Usable bandwidth of a single TRL line

STATEMENT

A thru-reflect-line (TRL) calibration uses one low-loss line that is longer than the thru by the excess length l. Let β be the phase constant of the line and θ = βl its excess phase, in radians. Small random errors in the thru and line data leave residual reflection errors in the calibrated reference plane. Their root-mean-square (rms) size is

  σ / (√2 |sin θ|),

where σ is the rms size of the errors in the data. Relative to its smallest value, reached at θ = π/2, the residual error is larger by the factor

  G(θ) = 1/|sin θ|.

Let a phase margin p be chosen with 0 < p < π/2, and let G be allowed to rise to 1/sin p. The lowest usable band is then

  p ≤ θ ≤ π − p.

If β is proportional to frequency, the band edges f₁ and f₂ have the ratio

  f₂/f₁ = (π − p)/p.

A margin of 20° gives 8.0:1. The ratio depends on p alone. The length and the wave velocity set the position of the band on the frequency axis.

PREMISES AND CONVENTIONS

1. Fields vary in time as exp(+jωt), with ω = 2πf. A wave travelling to the right varies as exp(−γz), with γ = α + jβ, α ≥ 0 and β > 0.

2. At every plane the waves form a column x = (left-going; right-going). The semicolon separates the upper entry from the lower one. The waves are normalised to the characteristic impedance of the line. The reflection coefficient seen towards the right is Γ = left-going/right-going.

3. The reference plane lies in the middle of the thru. Everything between the left receiver and this plane is an invertible 2×2 matrix A, and everything between this plane and the right receiver is an invertible 2×2 matrix B. Both are the same for all standards. The thru and the line have the same cross-section.

4. The measured thru and line matrices contain small errors. Referred to the reference plane, these are 2×2 matrices T for the thru and S for the line. Their off-diagonal entries are independent complex random numbers with mean zero and mean square modulus σ², where σ does not depend on frequency. Terms of second order in S and T are dropped, which presumes errors small compared with 2 sin p.

5. The reflect standard and the thru fix the one remaining complex scale ratio k of the left error box. It tends to 1 as the data errors tend to zero.

6. For the frequency ratio, the line is free of dispersion: β = 2πf √εₑ/c, with a constant effective permittivity εₑ and the vacuum speed of light c.

PROOF

Step 1. The line as an eigenvalue problem

Over the excess length l a right-going wave is multiplied by exp(−γl) on its way to the right. Its amplitude at the left end is therefore exp(+γl) times that at the right end. For the left-going wave the factor is exp(−γl). The excess line thus has the matrix

  L = diag(λ₁, λ₂), λ₁ = exp(−γl), λ₂ = exp(+γl).

Without errors the two measurements are

  M_T = A B, M_L = A L B.

The right error box cancels in the product

  M_L M_T⁻¹ = A L B B⁻¹ A⁻¹ = A L A⁻¹.

The columns of A are therefore eigenvectors of a measured matrix, with eigenvalues λ₁ and λ₂. When λ₁ ≠ λ₂, each column is determined up to a factor.

For a lossless line at θ = mπ, with m an integer, L equals plus or minus the identity matrix. Then M_L = ±M_T, every vector is an eigenvector, and the line adds no information about the columns of A. The next steps show how the error grows on the way to these points.

Step 2. The data errors in the eigenvalue problem

With errors the measurements become

  M_T′ = A (1 + T) B, M_L′ = A (L + S) B,

where 1 stands for the identity matrix. Their quotient is

  M_L′ M_T′⁻¹ = A N A⁻¹, N = (L + S)(1 + T)⁻¹.

To first order (1 + T)⁻¹ = 1 − T, so that

  N = L + E, E = S − L T.

The off-diagonal entries are

  E₁₂ = S₁₂ − λ₁T₁₂, E₂₁ = S₂₁ − λ₂T₂₁.

Step 3. The error of the eigenvectors

Write the eigenvector of N that belongs to the eigenvalue near λ₂ as (u; 1). Its eigenvalue μ obeys

  N₁₁u + N₁₂ = μu, N₂₁u + N₂₂ = μ.

Inserting the second equation into the first gives

  N₂₁u² + (N₂₂ − N₁₁)u − N₁₂ = 0.

Without errors u = 0. With errors u is of first order, so N₂₁u² is of third order. In the middle term N₂₂ − N₁₁ may be replaced by λ₂ − λ₁, since the difference contributes at second order. What remains is

  u = E₁₂/(λ₂ − λ₁).

Write the other eigenvector as (1; w). The same elimination gives

  N₁₂w² + (N₁₁ − N₂₂)w − N₂₁ = 0,

and to first order

  w = −E₂₁/(λ₂ − λ₁).

The denominator is

  λ₂ − λ₁ = exp(γl) − exp(−γl) = 2 sinh(γl).

The distance between the two eigenvalues thus controls both errors.

Step 4. From eigenvectors to corrected reflections

The eigenvectors of A N A⁻¹ are A times those of N. The calibration therefore finds, in place of A, the matrix

  A′ = A V D, V = [1, u; w, 1], D = diag(d₁, d₂).

The diagonal matrix D holds the free factors of the two columns, and k = d₁/d₂ is the scale ratio of premise 5.

Let a termination with reflection coefficient Γ be connected at the reference plane. Up to a common factor the waves there are (Γ; 1), and the receiver records A(Γ; 1). Correction multiplies by A′⁻¹ and yields D⁻¹V⁻¹(Γ; 1). The inverse of V is

  V⁻¹ = [1, −u; −w, 1]/(1 − uw).

The common factor 1/(1 − uw) cancels in the ratio of the two waves. The corrected reflection coefficient is

  Γ′ = (1/k)(Γ − u)/(1 − wΓ).

For a perfectly matched termination Γ = 0, and to first order

  Γ′ = −u.

The modulus |u| is the reflection that the calibrated instrument assigns to a perfect match. This is the residual directivity. Expanding Γ′ to first order for general Γ gives

  Γ′ − Γ = −u + wΓ² − (k − 1)Γ.

The coefficient w of Γ² is the residual source match. The pair u and w is the calibration error meant in the statement.

Step 5. The rms error

The entries S₁₂ and T₁₂ are independent and have mean zero, so the cross terms vanish in the mean of |E₁₂|². With ⟨ ⟩ for the mean and a = αl for the excess attenuation in nepers,

  ⟨|E₁₂|²⟩ = σ²(1 + |λ₁|²) = σ²(1 + exp(−2a)),
  ⟨|E₂₁|²⟩ = σ²(1 + |λ₂|²) = σ²(1 + exp(+2a)).

The phase of the line has dropped out of both numerators. For the denominator, the addition theorem gives

  sinh(a + jθ) = sinh a cos θ + j cosh a sin θ.

The squared modulus is sinh²a cos²θ + cosh²a sin²θ. With cosh²a = 1 + sinh²a this becomes

  |sinh(γl)|² = sinh²a + sin²θ.

The mean square errors are therefore

  ⟨|u|²⟩ = σ²(1 + exp(−2a)) / [4(sinh²a + sin²θ)],
  ⟨|w|²⟩ = σ²(1 + exp(+2a)) / [4(sinh²a + sin²θ)].

For a = 0 both reduce to σ²/(2 sin²θ). The square root is the rms error in the statement. It is smallest where |sin θ| = 1, and dividing by that smallest value σ/√2 gives G(θ) = 1/|sin θ|.

Step 6. What low loss means

Divide the mean square errors of Step 5 by their lossless value σ²/(2 sin²θ). The results are

  R∓ = [(1 + exp(∓2a))/2] / [1 + sinh²a/sin²θ],

with the upper sign for u and the lower sign for w. Where |sin θ| ≥ sin p, the denominator lies between 1 and 1 + sinh²a/sin²p. Both ratios therefore lie between

  [(1 + exp(−2a))/2] / [1 + sinh²a/sin²p] and (1 + exp(2a))/2.

For fixed p both limits tend to 1 as a tends to 0, and they do not contain θ. The law 1/|sin θ| thus holds uniformly over the band in the low-loss limit. The smallness conditions are a ≪ 1 and a ≪ sin p. Since p < π/2 makes sin p < 1, the second condition implies the first.

If a varies with frequency, its largest value in the band may be used in both limits. The lower limit falls with a and the upper limit rises with a.

Step 7. The usable phase interval

The requirement G(θ) ≤ 1/sin p is equivalent to |sin θ| ≥ sin p. Between 0 and π/2 the sine increases, so the requirement there means θ ≥ p. Because sin(π − θ) = sin θ, it means θ ≤ π − p between π/2 and π. Together these give p ≤ θ ≤ π − p.

Since |sin θ| has period π, there are further usable intervals

  mπ + p ≤ θ ≤ (m + 1)π − p, m = 1, 2, 3, …

Between neighbouring intervals lies a gap of width 2p centred on a multiple of π.

Step 8. The frequency ratio

With θ = 2πf l √εₑ/c, the edges θ = p and θ = π − p lie at

  f₁ = pc/(2πl√εₑ), f₂ = (π − p)c/(2πl√εₑ).

In the quotient l, c and εₑ cancel, which leaves f₂/f₁ = (π − p)/p. This completes the proof.

CONSEQUENCES

Centre of the band. The sum of the edge frequencies is

  f₁ + f₂ = c/(2l√εₑ).

This is the frequency at which the excess length is half a wavelength. The arithmetic mean of the edges is therefore the quarter-wave frequency, where G = 1.

Error for a required ratio. Solving r = (π − p)/p for p gives p = π/(1 + r). A band with frequency ratio r thus has the edge factor

  G = 1/sin(π/(1 + r)).

A margin p = π/n gives the ratio n − 1.

Best length for a required band. Let f₁ and f₂ = r f₁ be prescribed, with r > 1. The length

  l = c/[2√εₑ(f₁ + f₂)]

places the edges at θ₁ = p and θ₂ = π − p, with p = π/(1 + r). No other length has a worst-case factor as small as this one. To prove it, consider the other possible values of θ₁, with θ₂ = rθ₁.

(a) If θ₁ < p, then sin θ₁ < sin p, and the lower edge is worse.

(b) If θ₁ > p and θ₂ < π, then θ₂ > rp = π − p. Hence sin θ₂ < sin p, and the upper edge is worse.

(c) If the phase interval contains a multiple of π, then sin θ vanishes inside the band and G diverges.

(d) Otherwise the interval lies between mπ and (m + 1)π with m ≥ 1. Let q be the smaller of the distances θ₁ − mπ and (m + 1)π − θ₂. The smallest |sin θ| in the interval is sin q. From θ₁ ≥ mπ + q and rθ₁ ≤ (m + 1)π − q follows r(mπ + q) ≤ (m + 1)π − q, or

  q ≤ π[1 − m(r − 1)]/(1 + r) < π/(1 + r) = p.

Hence sin q < sin p, and this choice is worse too.

Dispersion. If premise 6 is dropped, let v(f) = 2πf/β(f) be the phase velocity, and let θ increase with frequency. The conditions β(f₁)l = p and β(f₂)l = π − p then give

  f₂/f₁ = [(π − p)/p] · v(f₂)/v(f₁).

The phase limits stay the same, while the frequency ratio acquires the ratio of the phase velocities.

EFFECTIVE PERMITTIVITY OF A COPLANAR LINE

Take perfectly conducting strips of zero thickness in the plane y = 0. Air fills the half-space above, and a non-magnetic dielectric of relative permittivity εᵣ fills the half-space below. The fields are treated as quasi-static.

Without the dielectric the arrangement is mirror-symmetric about y = 0. The potential is then even in y, and its normal derivative vanishes in the slots between the strips. Now insert the dielectric and keep the same potential. It still satisfies Laplace's equation in each half-space and has the same values on the strips. In the slots the normal electric displacement is zero on both sides, so it is continuous. By the uniqueness theorem of electrostatics, this potential is the solution with the dielectric present.

The charge on the upper face of the centre strip is unchanged, and that on the lower face is multiplied by εᵣ. Both faces carried equal charges before. The capacitance per length therefore changes from C₀ to

  C = C₀(1 + εᵣ)/2.

The inductance per length 𝓛 is unchanged and obeys 𝓛C₀ = 1/c². For the lossless line β = ω√(𝓛C), which gives

  β = (ω/c)√[(1 + εᵣ)/2], εₑ = (1 + εᵣ)/2.

NUMERICAL ILLUSTRATION: GaAs COPLANAR LINE

The excess length is 1 mm and the phase margin is 20°. The static dielectric constant of GaAs is εᵣ = 12.87 at room temperature (compiled value, Rakita 2019). It is used as a constant over the whole band. The substrate is modelled as a half-space, as in the preceding section.

The effective permittivity is

  εₑ = (1 + εᵣ)/2 = 6.93.

The excess length is half a wavelength at

  c/(2l√εₑ) = 56.9 GHz.

The band edges follow from Step 8:

  f₁ = 6.32 GHz, f₂ = 50.6 GHz.

Their ratio is 8.0:1, and the quarter-wave frequency is 28.5 GHz.

For the size of the error, assume σ = 0.005 for the rms data error. The ratio σ/(2 sin p) is then 0.0073, in line with the first-order treatment. In the lossless model the residual reflection errors are:

  Lower edge, θ = 20°: G = 2.92, rms error 0.0103
  Quarter wave, θ = 90°: G = 1, rms error 0.00354
  Upper edge, θ = 160°: G = 2.92, rms error 0.0103

To include loss, assume an excess attenuation a of at most 0.02 neper throughout the band. By Step 6, the rms values of both u and w then lie between 0.988 and 1.01 times their lossless values at every frequency from f₁ to f₂.

G = 1/|sin θ|, the residual error relative to its smallest value, is plotted against frequency for the lossless line with l = 1 mm and εₑ = 6.93. The curve is flat around the quarter-wave frequency and meets the limit 1/sin p = 2.92, set by the margin p = 20°, at the band edges f₁ and f₂. Outside the band it climbs steeply.

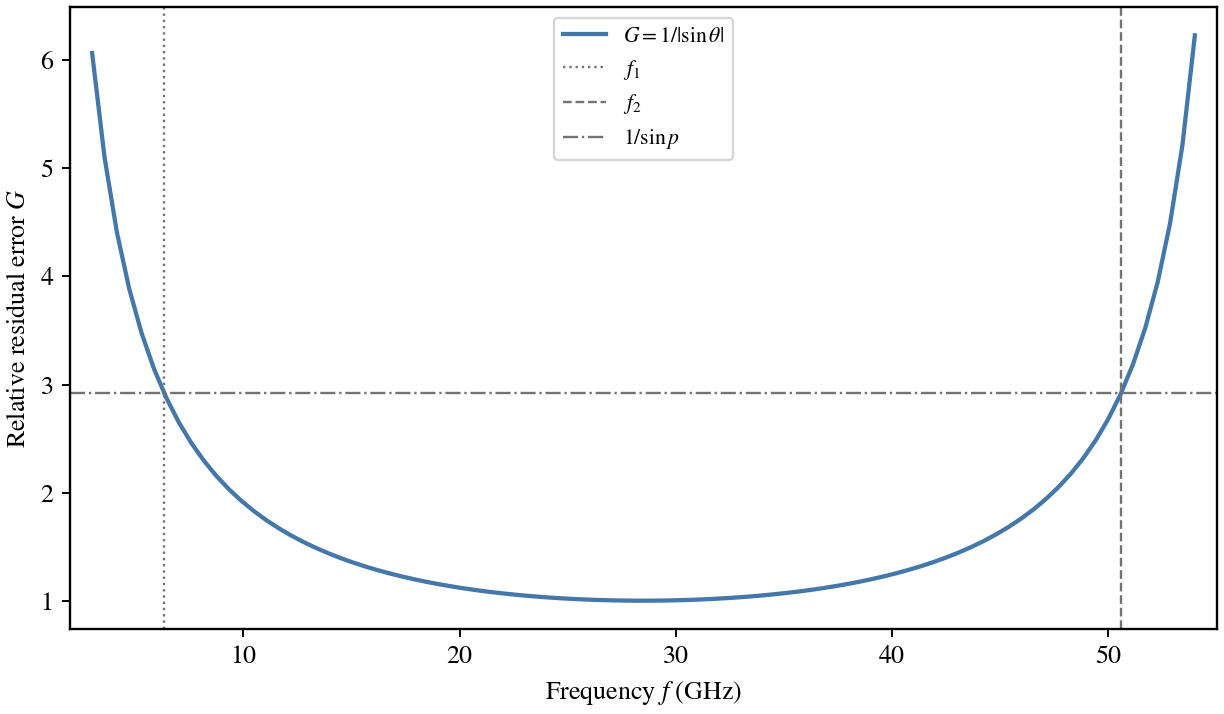

